Failure rate of a scrubbed single-error-correcting memory

A memory holds W words of n bits. Each bit is upset independently at rate λ, a code corrects one wrong bit per word, and every word is read, corrected and written back ("scrubbed") once per period T. This page derives the mean rate of uncorrectable errors in the whole memory,

    Γ ≈ W n(n − 1) λ² T / 2    for nλT ≪ 1,

together with a bound on the error of the approximation and the mean time to the first failure.

Premises and conventions

P1. Words. Each word has k data bits and n − k check bits, with n ≥ 3. Check bits are stored like data bits and count in n. A bit is called wrong if it differs from the value that was written.

P2. Upsets. The upsets of each bit form a Poisson process of constant rate λ, the same for all bits. The processes of different bits are independent, within a word and between words. An upset inverts one bit, so a second upset of the same bit makes it right again.

P3. Code. The distance between two bit patterns is the number of positions in which they differ. Any two codewords are at distance 3 or more. If the stored pattern is within distance 1 of a codeword, the decoder returns that codeword. Otherwise it flags an error.

P4. Scrubbing. Each word is scrubbed at equal intervals T. A scrub takes no time and makes no errors of its own. Between its scrubs a word is neither read nor written.

P5. Counting. One uncorrectable error is counted whenever a scrub fails to recover the written codeword. The word is then reset to its correct content, so that every interval starts with no wrong bits. The rate Γ is the expected number of uncorrectable errors per unit time.

We write x = λT for the mean number of upsets per bit in one period, and C(n, j) = n!/[j!(n − j)!] for the binomial coefficient.

Step 1. Which words are lost

A word with no wrong bit or one wrong bit is within distance 1 of the written codeword. By P3 and the triangle inequality it is at distance 2 or more from every other codeword, so the decoder returns the right one.

A word with two or more wrong bits cannot be recovered, because the decoder changes at most one bit. An uncorrectable error therefore occurs if and only if at least two bits of the word are wrong at the scrub.

Step 2. The probability that one bit is wrong

By P2 the number of upsets of a given bit in one period has the Poisson distribution: j upsets occur with probability e^(−x) x^j / j!. The bit starts right (P5) and each upset inverts it, so it ends wrong when j is odd. The odd terms of the exponential series sum to sinh x, and the probability that the bit is wrong at the scrub is

    p = e^(−x) (x + x³/3! + x⁵/5! + …)
      = e^(−x) sinh x
      = (1 − e^(−2x))/2.    (1)

To bound p, write (1) as the integral of e^(−2s) over s from 0 to x. For s ≥ 0 the integrand lies between 1 − 2s and 1. Integrating these two bounds gives

    x − x² ≤ p ≤ x.    (2)

Step 3. The probability that one word is lost

The n bits are independent (P2), so the number of wrong bits in a word is binomial: j bits are wrong with probability C(n, j) p^j (1 − p)^(n − j). By Step 1 the word survives for j = 0 and j = 1. The probability that it is lost in one period is the complement,

    P = 1 − (1 − p)^n − n p (1 − p)^(n − 1).    (3)

For small p the terms of (3) nearly cancel. To remove the cancellation, differentiate with respect to p:

    dP/dp = n(1 − p)^(n − 1) − n(1 − p)^(n − 1) + n(n − 1) p (1 − p)^(n − 2)
          = n(n − 1) p (1 − p)^(n − 2).

Since P = 0 at p = 0, integration gives an equivalent form with a non-negative integrand:

    P = n(n − 1) ∫₀^p q (1 − q)^(n − 2) dq.    (4)

Step 4. From a probability to a rate

Every interval starts with a correct word (P5), and the upset rate is constant (P2), so each scrub of each word finds an uncorrectable error with the same probability P. In a span of M whole periods of continuing operation, each of the W words is scrubbed M times. Expectation values add, so the expected count is MWP. Dividing by the duration MT gives

    Γ = W P / T.    (5)

This argument does not use the timing of one word's scrubs relative to another's. Equation (5) thus holds both for simultaneous scrubs and for a scrubber that walks through the addresses. Equations (1), (4) and (5) give the rate for any value of λT under P1 to P5.

Step 5. The limit of frequent scrubbing

For 0 ≤ q ≤ 1, Bernoulli's inequality gives

    1 − (n − 2) q ≤ (1 − q)^(n − 2) ≤ 1.

Insert these bounds in (4). The integral of q from 0 to p is p²/2 and that of q² is p³/3, so

    C(n, 2) p² [1 − (2/3)(n − 2) p] ≤ P ≤ C(n, 2) p²,    (6)

where C(n, 2) = n(n − 1)/2 is the number of pairs of bits in a word.

On the right of (6), p ≤ x gives P ≤ C(n, 2) x² for every x.

On the left, suppose that nx ≤ 1. From (2),

    p² ≥ x² (1 − x)² ≥ x² (1 − 2x),
    1 − (2/3)(n − 2) p ≥ 1 − (2/3)(n − 2) x.

Both right-hand sides are positive for n ≥ 3 and 0 < nx ≤ 1, so the two inequalities may be multiplied. For non-negative a and b we have (1 − a)(1 − b) ≥ 1 − a − b. Here a = 2x and b = (2/3)(n − 2)x, whose sum is (2/3)(n + 1)x. Hence

    C(n, 2) x² [1 − (2/3)(n + 1) x] ≤ P ≤ C(n, 2) x².    (7)

Multiply (7) by W/T, use (5) and put x = λT. The result is

    Γ₀ (1 − δ) ≤ Γ ≤ Γ₀,    (8)

with

    Γ₀ = W n(n − 1) λ² T / 2,    (9)
    δ = (2/3)(n + 1) λT.    (10)

The upper bound in (8) holds for every T, and the lower bound has been proved for nλT ≤ 1. Since δ ≤ nλT for n ≥ 3, the ratio Γ/Γ₀ tends to 1 as nλT tends to 0. This establishes Γ ≈ Γ₀ under P1 to P5 and nλT ≪ 1.

The full rate follows the lower bound closely as it first drops below Γ₀, so for small nλT the fraction δ is nearly the actual error of the approximation. The plot shows Γ/Γ₀ against nλT for words of n = 39 bits, between the two bounds of (8). At nλT = 0.1 the rate lies 6.6% below Γ₀, against δ = 6.8%, and at nλT = 1 the ratio has fallen to 0.52, while the lower bound is 0.32.

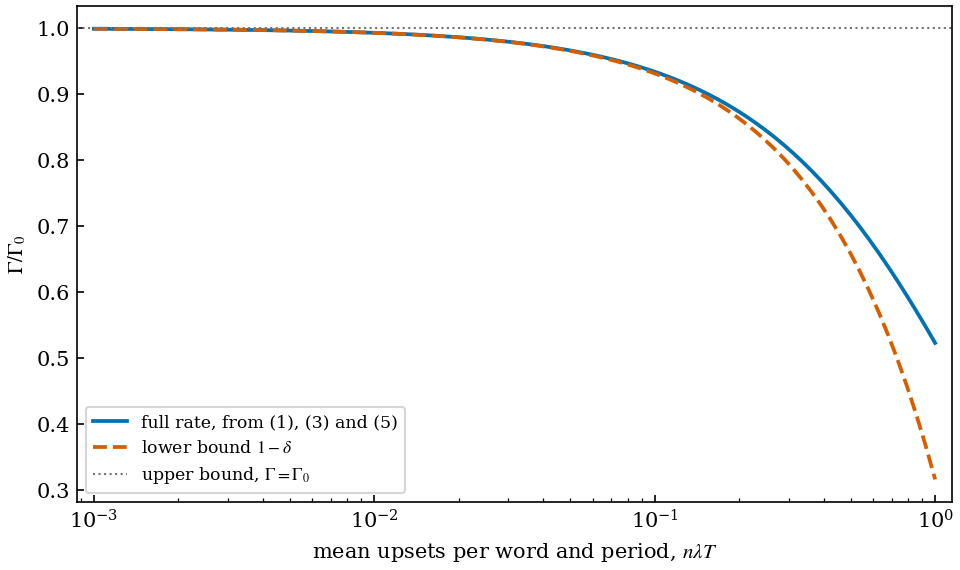

The condition concerns the mean number of upsets per word and period. It does not contain W, so the memory as a whole may collect many upsets between scrubs.

Equation (9) can be factored as

    Γ₀ = (W n λ) × (n − 1) λ × (T/2).

The first factor is the rate of upsets in the whole memory. The second is the rate of upsets in the other n − 1 bits of a word that has just been hit. The third is the mean time left until that word's next scrub, because an upset is equally likely to fall anywhere in the period.

Step 6. Mean time to the first failure

For this step, let all words be correct at time zero and be scrubbed together at T, 2T, 3T and so on. The words are independent, so the probability that at least one is lost in a given period is

    Q = 1 − (1 − P)^W.

Poisson processes have independent counts in separate intervals. The first failure is therefore found at scrub number m with probability Q(1 − Q)^(m − 1). This geometric distribution has mean 1/Q, and the mean time to the first failure is τ = T/Q.

Bernoulli's inequality gives (1 − P)^W ≥ 1 − WP, so Q ≤ WP. In the other direction, 1 − P ≤ 1/(1 + P) and (1 + P)^W ≥ 1 + WP give Q ≥ WP/(1 + WP). Taking reciprocals, multiplying by T and using (5),

    1/Γ ≤ τ ≤ 1/Γ + T.    (11)

The mean time to the first failure thus equals 1/Γ to within one scrub period.

Consequences for design

Scaling. By (9), halving the scrub period halves Γ₀, and doubling the upset rate multiplies it by four.

Gain from the code. The same data stored without check bits suffer upsets at the rate Γᵤ = Wkλ. The ratio of the two rates is

    Γ₀/Γᵤ = n(n − 1) λT / (2k),    (12)

which is independent of the size of the memory.

Choice of period. Because Γ ≤ Γ₀ for every T, a required limit Γ ≤ Γ* is met by any period up to

    T* = 2Γ* / [W n(n − 1) λ²].    (13)

Undetected errors. Suppose that the codewords are at distance 4 or more. A word with two wrong bits is then at distance 2 or more from every codeword, and the decoder flags it. An unflagged failure needs at least three wrong bits. A given triple of bits is wrong with probability p³ ≤ x³, and there are C(n, 3) triples. The probability of a union of events is at most the sum of their probabilities, so the rate Γₛ of such silent failures obeys

    Γₛ ≤ W C(n, 3) x³ / T = Γ₀ (n − 2) λT / 3.    (14)

Numerical illustration: a last-level cache at sea level

Take a model cache with 32 MiB of data (1 MiB is 2²⁰ bytes of 8 bits). Each word has n = 39 bits, of which k = 32 are data. The check bits are the six of a shortened Hamming code plus one overall parity bit, which gives a minimum distance of 4. The cache has W = 8.39 × 10⁶ words, each with C(n, 2) = 741 pairs of bits, and is scrubbed every T = 24 hours.

Rates are quoted in FIT, where 1 FIT is one event per 10⁹ hours. For the upset rate at sea level we assume λ = 0.001 FIT per bit, or 1.00 × 10⁻¹² per bit per hour. This is an assumed parameter, and the results below belong to the model.

The whole array, check bits included, is upset at the rate Wnλ = 3.27 × 10⁵ FIT, or once every 127 days on average. The mean number of upsets per word and period is nλT = 9.36 × 10⁻¹⁰, so the condition of Step 5 is met. Equation (9) gives

    Γ₀ = 1.49 × 10⁻¹³ per hour = 1.49 × 10⁻⁴ FIT.

By (8) and (10), Γ lies below this value by a fraction of at most δ = 6.40 × 10⁻¹⁰. By (11), with simultaneous scrubs the mean time to the first uncorrectable error is 6.70 × 10¹² hours. By (14), silent failures contribute at most 4.42 × 10⁻¹⁴ FIT.

Without check bits the same data would be upset at Γᵤ = 2.68 × 10⁵ FIT, so coding and scrubbing multiply the failure rate by the factor (12), here 5.56 × 10⁻¹⁰. If the cache is allotted Γ* = 0.01 FIT for uncorrectable errors, equation (13) shows that any scrub period up to T* = 67.0 days meets the allotment.